## Recovery exponents and the coherence limit

### Premises and conventions

After growth of Si(001) is interrupted at half coverage, islands coarsen at a constant 700 K, with no flux and no loss of atoms. The characteristic length is $L(t)\propto t^n$, with $n=1/3$ given. The model has two surface levels, isotropic islands, single scattering and equal scattering strength on both levels. In the out-of-phase condition the levels scatter with amplitudes $\sigma=+1$ and $\sigma=-1$. At half coverage $\langle\sigma\rangle=0$, so there is no sharp central spike.

Let $C(r)=\langle\sigma(\mathbf 0)\sigma(\mathbf r)\rangle$, and let $\mathbf Q$ be the in-plane wavevector measured from the specular rod. An instrument of coherence length $\xi$ weights pairs by an assumed factor $e^{-r/\xi}$. The intensity per unit area, in units of the squared scattering strength, is

$$I(Q)=\int d^2r\,C(r)\,e^{-r/\xi}\,e^{-i\mathbf Q\cdot\mathbf r}.$$

The assumed correlation is

$$C(r)=e^{-r/L}\left(1-\frac{r}{2L}\right).$$

Its area integral vanishes, as conserved coarsening requires in this model. Three detection windows are compared:

- the peak, $P=\max_Q I(Q)$;
- a narrow slit at $Q_x=0$, $S=\int I\,dQ_y/2\pi$;
- full integration, $J=\int I\,d^2Q/(2\pi)^2$.

The assumed lengths are $L=$ 20 nm at $t_1=$ 10 s and $\xi=$ 50 nm. The peak is sought at $t_2=$ 10000 s.

### Wrong attempt

**This attempt is wrong.** Setting the coherence factor to 1 gives

$$I(Q)=L^2F(QL),\qquad F(u)=\frac{3\pi u^2}{(1+u^2)^{5/2}}.$$

The maximum of $F$ lies at $u^2=2/3$, so the ring maximum is

$$P=2\pi\left(\frac35\right)^{5/2}L^2\propto t^{2n}.$$

At $t_2$ the length is $L=$ 200 nm. The attempt therefore concludes that $P=$ 7.01 × 10⁴ nm² and that the peak is still rising as $t^{2/3}$.

### Symptom

Since $|C|\le1$, the intensity at every $Q$ obeys

$$I(Q)\le\int d^2r\,e^{-r/\xi}=2\pi\xi^2.$$

This bound is 1.57 × 10⁴ nm². The claimed peak exceeds it.

### Faulty line

The fault is the use of $P\propto L^2$ at $t_2$. That line replaces $e^{-r/\xi}$ by 1 over distances of order $L$, which requires $L\ll\xi$. The islands reach $L=\xi$ at

$$t_\xi=t_1\left(\frac{\xi}{L(t_1)}\right)^{1/n},$$

which is 156 s, before $t_2$.

### Mended derivation

Put $s=L/\xi$ and $u=QL$. Keeping the coherence factor, the transform gives

$$I=2\pi L^2\,\frac{s(1+s)^2+\tfrac12(3+2s)u^2}{\left[(1+s)^2+u^2\right]^{5/2}}.$$

Differentiation with respect to $u^2$ gives

$$\frac{\partial I}{\partial(u^2)}=\frac{3\pi L^2}{2}\,\frac{2(1+s)^2(1-s)-(3+2s)u^2}{\left[(1+s)^2+u^2\right]^{7/2}}.$$

For $s<1$ the numerator changes sign at a nonzero $u$, and the maximum is a ring. For $s\ge1$ the derivative is negative at every $u>0$, and the maximum sits at $Q=0$. Substitution gives

$$P=\begin{cases}2\pi L^2\,\dfrac{[(3+2s)/5]^{5/2}}{(1+s)^3}, & s<1,\\[2ex] 2\pi\xi^2\left(\dfrac{s}{1+s}\right)^3, & s\ge1.\end{cases}$$

The slit and the full integral follow from the same profile:

$$S=L\,\frac{1+2s}{(1+s)^2},\qquad J=C(0)=1.$$

For $s\to0$ these give $P\propto t^{2n}$, $S\propto t^n$ and constant $J$. The recovery exponents are thus $2/3$, $1/3$ and 0 for the same coarsening. For $s\to\infty$ the peak tends to $2\pi\xi^2$ and the slit signal to $2\xi$, so recovery stops in both windows while the islands continue to grow.

The plot below shows the peak $P$ against time with and without the coherence factor, for $\xi=$ 50 nm, $n=1/3$ and $L=$ 20 nm at $t_1=$ 10 s. Without the factor the peak rises as a straight line through the bound $2\pi\xi^2$. With it the curve bends over and approaches the bound from below.

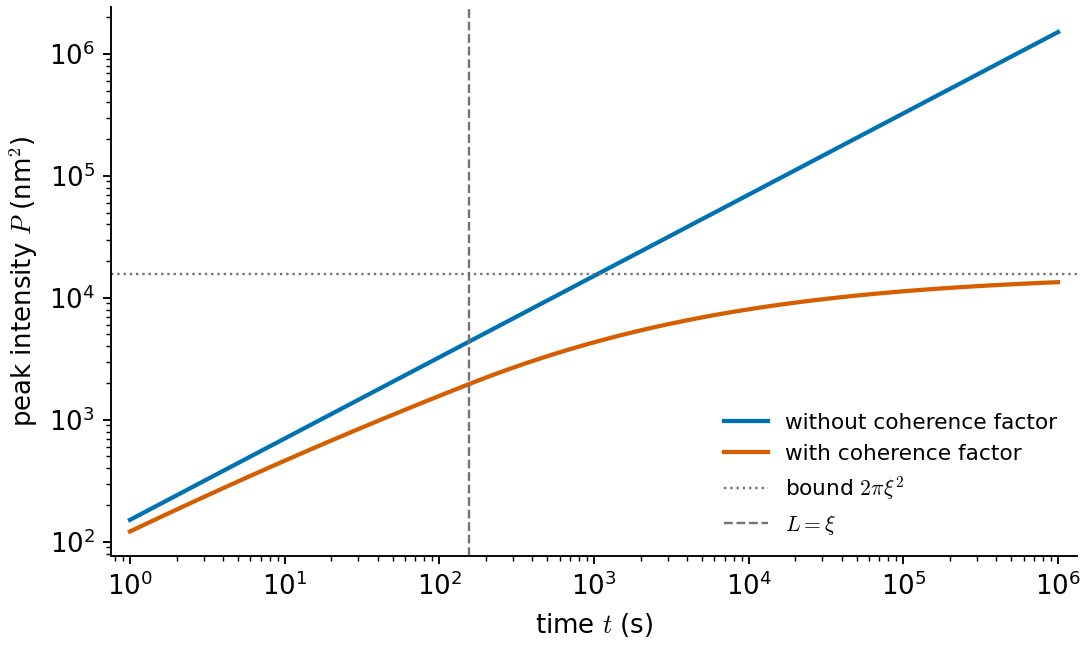

For $s\ge1$ the local exponent of the peak is

$$\frac{d\ln P}{d\ln t}=\frac{3n}{1+s}.$$

### Size of the error

At $t_2$, $s=$ 4. The model values are:

| Window | Scaling without coherence factor | With coherence factor | Ratio |
|---|---|---|---|
| Peak $P$ | 7.01 × 10⁴ nm² | 8040 nm² | 8.71 |
| Slit $S$ | 200 nm | 72 nm | 2.78 |
| Full $J$ | 1 | 1 | 1 |

The wrong attempt overstates the peak by a factor of 8.71. It also assigns a local exponent of $2/3$ where the mended result gives 0.200. These figures belong to the assumed lengths and correlation function. The order of the three early exponents follows from the number of integrated directions: each one removes a factor $L$ from $L^2F(QL)$, provided the remaining integral is finite and nonzero.